Which way do the stability lines of an oxide surface move when I change the conditions?

I want to compare terminations of RuO₂(110) in O₂, treating the gas as an oxygen reservoir. What happens to the stable termination, and to the decomposition of the oxide, if I raise the pressure, heat the sample, lower the O₂ energy, or let the surface oxygen vibrate? Can I predict signs and sizes before recomputing the diagram?

Answer

Each change acts through the oxygen chemical potential minus the threshold of the line in question. The numbers below belong to a model dioxide MO₂ and a model O₂ molecule with assumed parameters, not to RuO₂ itself.

The reservoir

Take an ideal, nondegenerate gas of homonuclear molecules with classical rigid rotation and harmonic vibration. Let E₀ be the molecular ground-state energy, zero-point energy included. Per atom, μ_O = E₀/2 + Δμ, where

Δμ = ½[h − T s(T,p°) + kT ln(p/p°)] = −(kT/2) ln Z,

Z = [kT/(pλ³)] · [gₑkT/(2B)] / [1 − exp(−ħω/kT)].

Here p is the O₂ partial pressure, λ = ħ√(π/(mkT)) and B = ħ²/(md²), with atomic mass m and bond length d. The thermal enthalpy and the entropy per molecule are

h = 7kT/2 + ħω/[exp(ħω/kT) − 1],  s = h/T + k ln Z.

With m = 16 amu, assume d = 1.2 Å, ħω = 0.2 eV and electronic degeneracy gₑ = 3. At p° = 100 kPa this gives Δμ = -0.27, -0.61 and -1.10 eV at 300, 600 and 1000 K.

The thresholds

Take the free energies of the solids as independent of T and p, and let the metal be the sole competing bulk phase. With g_bulk and g_M the free energies per formula unit of oxide and metal, MO_y is stable when g_bulk < g_M + yμ_O. Hence

ΔG_f/y < Δμ < 0,  with ΔG_f = g_bulk − g_M − yE₀/2.

The upper limit follows from Z > 1 in a nondegenerate gas and is no phase boundary of the model.

A symmetric slab with N_M metal atoms, N_O oxygen atoms and area A, both faces counted, has

γ = [G_slab − N_M g_bulk − (N_O − yN_M)μ_O]/A.

For a termination with n excess O atoms per surface cell of area a, this becomes

γₙ − γ₀ = (εₙ − nΔμ)/a,

where εₙ is its cost per cell relative to the stoichiometric termination at Δμ = 0. Allow n = −1, 0, +1, and assume a = 20 Å², ε₊ = −1.0 eV, ε₋ = 2.5 eV and ΔG_f = −3.2 eV, with y = 2.

The O-rich termination wins for Δμ > ε₊. The O-poor one needs Δμ < −ε₋, which lies below the decomposition threshold of −1.6 eV, so it has no range on the stable oxide.

Start at 700 K and 100 Pa. There Δμ = −0.937 eV and the surface is O-rich. At this pressure it turns stoichiometric at T_s = 742 K, and the oxide decomposes at T_d = 1130 K.

The response rule

For either line define D = Δμ − threshold, so that ∂D/∂T = −s/2. For the surface line, γ₊ − γ₀ = −D/a. If a change adds δD, linearising D + δD = 0 about the old line temperature T* gives

δT* ≈ δD/(s/2 − ∂δD/∂T),

with the right side evaluated at T*. The denominator is positive in each case below, so the line moves with the sign of δD. "Solved" values come from the full equation D + δD = 0.

1. Raise the pressure tenfold

Compression lowers the entropy that oxygen gains by leaving the solid, so both lines should move up in temperature. Indeed δD = (kT/2) ln 10 is positive. At 700 K it is 69.4 meV, which lowers γ₊ − γ₀ by 3.47 meV/Å². The rule becomes δT* ≈ kT* ln 10/(s − k ln 10).

T_s rises by 52.3 K (solved: 52.1 K).
T_d rises by 75.7 K (solved: 75.4 K).

The temperature window of the stoichiometric surface therefore widens.

2. Heat by 100 K at fixed pressure

The gas has entropy and the model solids have none, so heating favours the gas. The lines stay put while the state moves. The estimate −(s/2)δT changes Δμ by −150 meV, and the full formula gives −151 meV. Thus γ₊ − γ₀ goes from −3.13 to +4.41 meV/Å², and the surface loses its extra oxygen.

3. Lower E₀ by an assumed η = 0.2 eV

With the solids' energies fixed, a more stable molecule pulls oxygen out, so both lines should move down in temperature. The function Δμ(T,p) is unchanged, but εₙ gains nη/2 and ΔG_f gains yη/2. Every threshold rises by η/2, giving δD = −η/2 and δT* ≈ −η/s.

T_s falls by 66.4 K (solved: 66.8 K).
T_d falls by 63.3 K (solved: 63.5 K).

At 700 K this equals multiplying the pressure by exp(−η/kT) = 0.036. The spacings between thresholds are unchanged, so no shift of E₀ can give the O-poor termination a stable range.

4. Let the extra O atom vibrate

Give this atom three harmonic modes of frequency Ω, leaving the rest of the solid as before. Then ε₊ gains

f = 3kT ln[2 sinh(ħΩ/(2kT))],

and δD = −f. Soft modes supply entropy and should stabilise the O-rich surface, while stiff modes cost zero-point energy and should destabilise it. The sign changes at ħΩ = 2 arsinh(½) kT, which is 61.5 meV at T_s.

For an assumed ħΩ = 40 meV, T_s rises by 77.4 K (solved: 77.6 K).
For an assumed ħΩ = 80 meV, T_s falls by 43.0 K (solved: 42.9 K).

Since f does not enter ΔG_f, this change moves the surface line and leaves T_d where it was.

The response rule for the surface line can be read from γ₊ − γ₀ = −D/a, plotted against temperature for the unchanged model at 100 Pa and with each of changes 1, 3 and 4 applied alone. Heating moves the state along a curve, and the O-rich surface turns stoichiometric where that curve rises through zero, at T_s = 742 K in the unchanged model. Tenfold pressure and soft modes (ħΩ = 40 meV) lower the curve and move the crossing to higher temperature, while lowering E₀ by 0.2 eV and stiff modes (ħΩ = 80 meV) do the opposite.

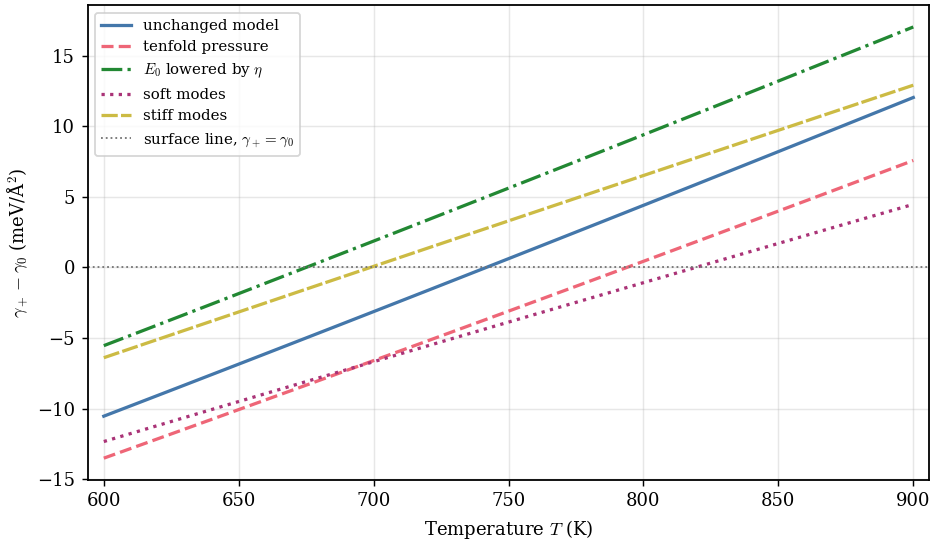

